# Slab thickness for the 30 K stripe model: take 180 nm

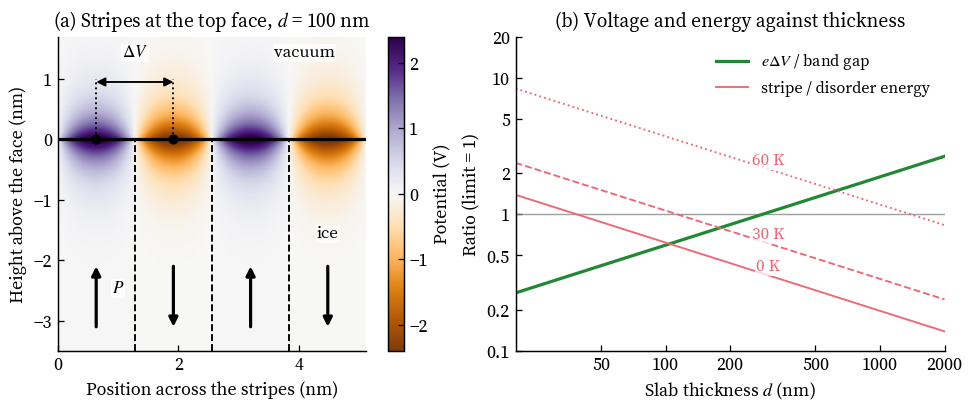

Hi Nayeli,

For your model of striped, proton-ordered ice at 30 K, I'd set the thickness to about 180 nm. That is where the green line meets the dashed one in panel (b).

Both lines have to stay below the grey line at 1. Above it, green means that the voltage between neighbouring stripes (the black dots in panel (a)) can pay for moving an electron across the band gap, so screening can start. Salmon above 1 means that the slab gains by giving up its order. The two places where green and dashed cross the grey line are therefore your thickness limits, and 180 nm has the same safety factor against both.

## If you want to run warmer

Thickness can't buy you much temperature. The best stripe width grows as $\sqrt d$, and the voltage grows with it, while the salmon ratio falls as $1/\sqrt d$. Their product is the same at every thickness, so it must be below 1 for any thickness to work.

At 0 K the lines cross at a height of about 0.61, giving a product of $0.61^2 \approx 0.37$. Warming divides this by $1 - T/72\ \mathrm{K}$, because disorder gets cheaper towards the 72 K transition. The product reaches 1 at

$$T \approx 72\ \mathrm{K} \times (1 - 0.37) \approx 45\ \mathrm{K}.$$

The 60 K line confirms it: look at which side of the grey line it meets green.

## Before you carry this over to a real film

The 180 nm belongs to straight stripes in equilibrium, with rigid polarisation, no screening charge and rough input values. Real ice could lower its energy by turning the polarisation sideways near the faces, which would make the stripes several times wider and shift both limits. Use the number for the model run, not as a growth recipe.

Best,
Tomasz